Coupled ion-electron transfer: the constant density of electronic states

Statement

An ion enters a host of filling c together with an electron, and the electron transfer limits the rate. Let η be the overpotential, negative for insertion, let i be positive for insertion, and let a₊ be the activity of the ion outside the host. With the reorganisation energy λ, define l = λ/kT and η_f = eη/kT + ln(a₊/c). Then

i₀ = k (1 − c) [a₊/(1 + exp η_f) − c/(1 + exp(−η_f))] Q(η_f),
Q(η_f) ≈ erfc{[l − √(1 + √l + η_f²)]/(2√l)}.

Here k is a constant current scale. For strong insertion Q → 2, and i₀ saturates at 2k a₊(1 − c).

The assumption examined is that the electron reservoir has a constant density of states ρ, where ρ includes the squared electronic coupling. Let E be the electron energy measured from the Fermi level, and let the density have a slope there: ρ(E) = ρ_F(1 + γE). The current becomes

i = i₀ [1 + γkT X(η_f)].

X is the mean of x = E/kT taken with the weight

w(x) = exp[−(x − η_f)²/(4l)] / cosh(x/2).

The correction has three properties.

(a) X is an odd, increasing function of η_f, so the correction vanishes at η_f = 0.
(b) Near η_f = 0, X ≈ ⟨x²⟩₀ η_f/(2l), where ⟨x²⟩₀ is the mean of x² at η_f = 0. It tends to π² for l → ∞.
(c) For η_f → −∞, X approaches η_f + l. The plateau is replaced by the straight line

i → 2k a₊(1 − c) [1 + γ(λ + eη + kT ln(a₊/c))].

Where the assumption enters

Insertion takes an electron from an occupied level x. Its free-energy change, in units of kT and with the concentration factors split off, is η_f − x. Extraction puts the electron into an empty level and has the opposite change. With Marcus barriers and Fermi occupation, level x contributes to the two rate constants in proportion to ρ times

g_in = exp[−(l + η_f − x)²/(4l)] / (1 + exp x),
g_out = exp[−(l − η_f + x)²/(4l)] / (1 + exp(−x)).

The transition state blocks one vacant site, which gives both directions the factor 1 − c. The net current is therefore

i = k (1 − c)(πl)^(−1/2) ∫ (ρ/ρ_F)(a₊ g_in − c g_out) dx,

with the integral over all x. The constant-density result follows when ρ/ρ_F is replaced by 1. The remaining integral defines Q = (πl)^(−1/2) ∫ (g_in + g_out) dx, for which the erfc expression is a closed approximation.

Proof of the correction

Expanding the squares gives

g_in = exp(−l/4 − η_f/2) w(x)/2,
g_out = exp(−l/4 + η_f/2) w(x)/2.

Hence g_in/g_out = exp(−η_f) at every level. It follows that g_in = (g_in + g_out)/(1 + exp η_f) and g_out = (g_in + g_out)/(1 + exp(−η_f)). The bracket of i₀ thus comes out of the integral for any ρ(E), and the density enters through one common factor, the mean of ρ/ρ_F with weight w. For the sloped density this mean is 1 + γkT X. The current still vanishes at η = 0, because the bracket does.

Reversing the signs of both x and η_f leaves w unchanged, so X is odd. Differentiating ln w with respect to η_f gives (x − η_f)/(2l), and therefore

dX/dη_f = (⟨x²⟩ − ⟨x⟩²)/(2l).

The right side is positive, so X increases. At η_f = 0 the mean ⟨x⟩ is zero, which gives property (b). For l → ∞ the Gaussian factor becomes 1, and the mean of x² with weight 1/cosh(x/2) is π².

For η_f → −∞ the levels that contribute to g_in are filled, and g_in becomes a Gaussian centred at η_f + l with area 2√(πl). Its mean energy gives property (c).

A curvature of the density, added as ρ_F βE²/2, would contribute β(kT)²⟨x²⟩/2 to the common factor. This term is even in η_f and does not vanish at η_f = 0.

Size for a single oxide particle

Consider a model particle of layered Ni-Mn-Co oxide with uniform filling c = 0.5, in contact with a metallic electron reservoir at 298 K. The ion activity is set to a₊ = 1. The assumed parameters are λ = 0.25 eV and γ = 0.5 per eV, which make l = 9.74. The results below belong to this model.

Each line gives, in order: η in mV; η_f; mean level energy kT X in meV; i₀/k; correction γkT X in percent; corrected i/k. Q is taken from its integral.

−100; −3.20; −23.5; 0.0834; −1.18; 0.0824
−200; −7.10; −56.3; 0.289; −2.81; 0.281
−400; −14.9; −159; 0.860; −7.96; 0.792
−600; −22.7; −333; 0.997; −16.7; 0.830
−800; −30.5; −532; 1.00; −26.6; 0.734

At these five overpotentials the erfc expression agrees with the integral for Q to better than one part in twenty.

The correction is negative throughout the list: with γ > 0 and η_f < 0, the mean level lies below the Fermi level, where the density is lower. The constant-density current rises from each line to the next. The corrected current is largest at −600 mV and has fallen again at −800 mV. A positive slope thus turns the approach to saturation into a maximum followed by a decline.

How does a sloped density of states change the current on the way to saturation? The plot shows i/k against −η for the constant density and for γ = 0.5 per eV, with c = 0.5, a₊ = 1, λ = 0.25 eV and a temperature of 298 K. The constant-density current levels off, while the corrected current passes through a maximum and then joins the falling straight line of property (c).

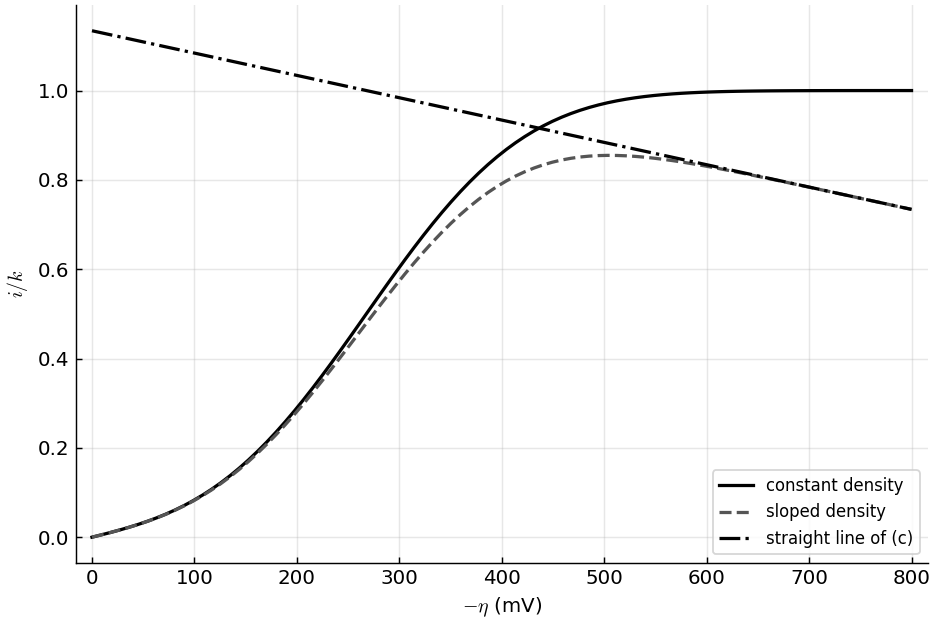

Around equilibrium the effect is of another size. At η = 0, η_f = ln(a₊/c), and the slope di/dη changes by the factor 1 + γkT X(ln(a₊/c)). In the model this is a change of 0.25 percent. It would vanish for a₊ = c.

The linear density is positive above E = −1/γ, here −2.00 eV. Levels below this energy carry less than one millionth of the weight at −800 mV. They carry still less at the weaker overpotentials, because the weight then shifts to higher energies.

Premises

The correction holds for Marcus barriers with one λ for all levels, Fermi occupation of the reservoir, rate-limiting electron transfer, one blocked site in the transition state, and a density linear in E over the levels that carry the weight.